\section*{What a zero count says about filtered nitrogen}

A particle counter draws filtered nitrogen for a fixed time and counts nothing. Two quantities are unknown: the detection efficiency $E$ of the counter and the particle concentration $C$ in the gas. The first can be estimated from a calibration. The second can be bounded from above.

\subsection*{Conventions and data}

A standard cubic meter is the amount of gas that fills one cubic meter at 273.15 K and 101325 Pa. All volumes and flows below are standard ones, and $C$ is the mean number of particles per standard cubic meter. The efficiency $E$ is the probability that a particle in the examined gas is counted.

The following values are made for this exercise and rounded as data are.

\begin{itemize}
\item Nitrogen run: flow $Q=500\ \mathrm{cm^3/s}$ with standard uncertainty $u_Q=10\ \mathrm{cm^3/s}$, duration $\tau=20000$ s, particles counted $n=0$.
\item Calibration: $m=400$ particles known to enter the counter, of which $k=212$ are counted.
\end{itemize}

The premises are these. Particles in the nitrogen are independently and uniformly dispersed, so their number in a volume $V$ is Poisson distributed with mean $CV$. Each particle is counted independently with the same $E$ in both runs. There are no background counts, and the whole flow is examined. The errors of $\tau$ and $m$ are set to zero.

\subsection*{Step 1: infer the efficiency and the volume}

\textbf{Predict:} which value of $E$ makes the calibration result most probable?

The probability of $k$ counts is proportional to $E^k(1-E)^{m-k}$. Setting the derivative of its logarithm to zero gives $k/E=(m-k)/(1-E)$, hence
\begin{equation}
\hat E=\frac{k}{m}=0.530.
\end{equation}
The examined volume follows from the flow and the time:
\begin{equation}
\hat V=Q\tau=10\ \mathrm{m^3}.
\end{equation}

\subsection*{Step 2: find the probability of counting nothing}

\textbf{Predict:} the gas may contain particles that the counter misses. Does the probability of a zero count depend on $E$ and $V$ separately, or on their product?

If $N$ particles are present, all are missed with probability $(1-E)^N$. Averaging over the Poisson distribution of $N$ gives
\begin{equation}
P(n=0)=\sum_{N=0}^{\infty}e^{-CV}\frac{(CV)^N}{N!}(1-E)^N
=e^{-CV}e^{CV(1-E)}=e^{-CEV}.
\end{equation}
The product $S=EV$ is all that enters. Call it the effective volume.

\subsection*{Step 3: turn the probability into a limit}

The probability $e^{-CS}$ is largest at $C=0$, so the maximum-likelihood estimate of $C$ is zero. That does not show that the gas is free of particles.

\textbf{Predict:} how large must $C$ be before a zero count becomes a rare result?

Let rare mean a probability of at most $\alpha$. The upper limit at confidence $1-\alpha$ is the concentration at which $e^{-CS}=\alpha$. Taking logarithms,
\begin{equation}
C_U=\frac{-\ln\alpha}{EV}.
\end{equation}
Every concentration above $C_U$ gives a zero count with probability below $\alpha$. The confidence describes the procedure; it is not a probability that $C$ lies below the calculated number.

At 95\% confidence, $\alpha=1-95/100$ and $-\ln\alpha=3.00$. With the inferred values,
\begin{equation}
\hat C_U=\frac{3.00}{0.530\times 10\ \mathrm{m^3}}
=0.565\ \mathrm{m^{-3}}.
\end{equation}
Setting $E=1$ would have given 0.300 $\mathrm{m^{-3}}$, which is too low by the factor $\hat E$.

\textbf{Check yourself:} at $C=\hat C_U$, how many particles does the examined gas contain on average? The answer is $\hat C_U\hat V=5.65$. The mean number counted is $\hat E$ times this, or 3.00, and a Poisson count with that mean is zero with probability $\alpha$.

\subsection*{Step 4: carry the data errors through}

The randomness of the zero count is already contained in $\alpha$. The errors of $k$ and $Q$ are not. Written in terms of the data,
\begin{equation}
\hat C_U=\frac{-m\ln\alpha}{kQ\tau}.
\end{equation}

\textbf{Predict:} if $Q$ is really 1\% higher than its reading, in which direction does the limit move?

It falls. To first order in small errors,
\begin{equation}
\frac{\delta C_U}{C_U}=-\frac{\delta k}{k}-\frac{\delta Q}{Q}.
\end{equation}
Take the two errors as independent with zero mean. Squaring and averaging then removes the cross term. The binomial variance of $k$ is $mE(1-E)$; divided by the squared mean $(mE)^2$ it becomes $(1-E)/(mE)$. With $\hat E$ in place of $E$, the relative standard uncertainty $r$ obeys
\begin{equation}
r^2=\frac{1-\hat E}{m\hat E}+\left(\frac{u_Q}{Q}\right)^2 .
\end{equation}
The calibration contributes 4.71\% and the flow 2\%. Added in quadrature they give $r=5.12$\%, so
\begin{equation}
\hat C_U=(0.565\pm 0.029)\ \mathrm{m^{-3}}.
\end{equation}
The second number is the standard uncertainty of the calculated limit. It is not an uncertainty of $C$ itself.

\subsection*{Step 5: make the limit safe against these errors}

If $\hat S=\hat E\hat V$ happens to be too high, $\hat C_U$ is too low. A remedy is to replace $\hat S$ by a lower bound $S_L$ that exceeds the true $S$ with probability at most $\alpha$. Take $\hat S$ as normally distributed about $S$, with a known standard deviation equal to $r\hat S$ as found from the data. Then
\begin{equation}
S_L=\hat S(1-zr),\qquad
\frac{1}{\sqrt{2\pi}}\int_z^\infty e^{-x^2/2}\,dx=\alpha,
\end{equation}
with $z=1.64$. The safe limit, claimed if and only if $n=0$, is
\begin{equation}
C^*=\frac{-\ln\alpha}{S_L}=\frac{\hat C_U}{1-zr}=0.617\ \mathrm{m^{-3}}.
\end{equation}

\textbf{Predict:} two things can now go wrong, each with probability up to $\alpha$. Can the probability of a false claim reach $2\alpha$?

It cannot. A false claim needs both $n=0$ and $C>C^*$. The true values of $C$ and $S$ are fixed, so one of two cases holds.

\begin{itemize}
\item If $CS>-\ln\alpha$, a zero count has probability $e^{-CS}<\alpha$. A false claim is no more probable than that.
\item If $CS\le-\ln\alpha$, then $C>C^*$ requires $S_L>-\ln\alpha/C\ge S$. By construction this has probability at most $\alpha$.
\end{itemize}

In either case the probability of a false claim is at most $\alpha$, under the stated normal model.

\subsection*{Step 6: decide what to improve}

\textbf{Predict:} which lowers $C^*$ more, four times as many calibration particles or twice the sampling time?

Keep $\hat E$ and the relative flow error unchanged, and suppose the longer run also ends with a zero count. Four times $m$ halves the calibration part of $r$ and gives $C^*=0.595\ \mathrm{m^{-3}}$. Twice $\tau$ leaves $r$ unchanged but doubles $S_L$, giving $C^*=0.309\ \mathrm{m^{-3}}$. The longer run lowers the limit more: better calibration removes part of the safety margin, whereas more gas reduces the whole limit in inverse proportion to its volume.

Can better calibration alone do as much as doubling the sampling time? The figure shows $C^*$ against $m$ for $\tau=20000$ s and for twice that time, with $\hat E=0.530$, a relative flow error of 2\% and a zero count in both runs. It cannot: the upper curve flattens and stays above $\hat C_U$, the limit without a safety margin, while the curve for the longer run lies far below it over the whole range.

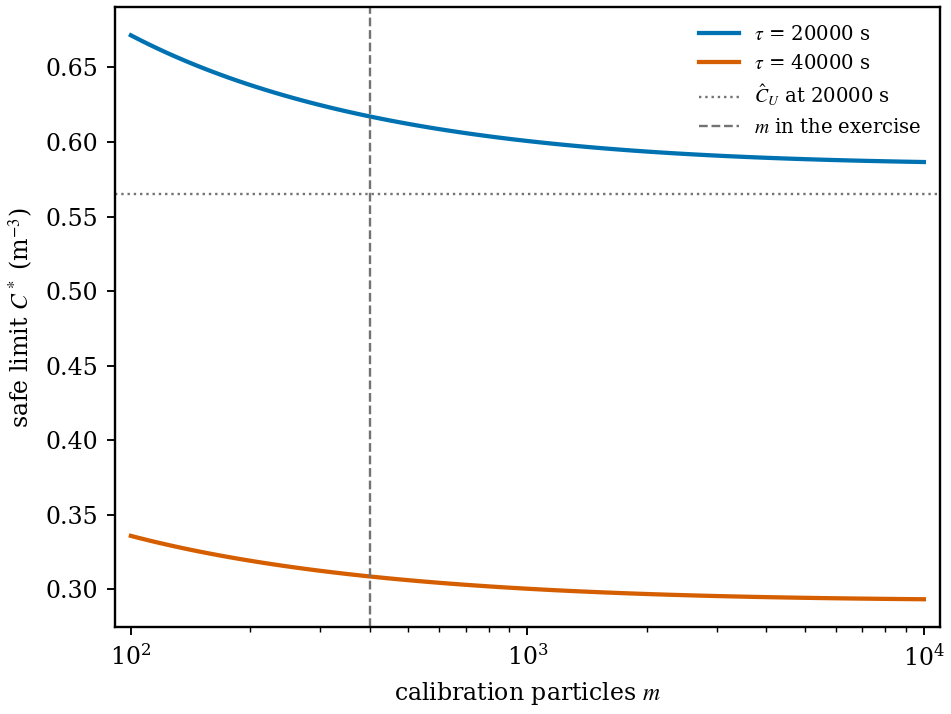

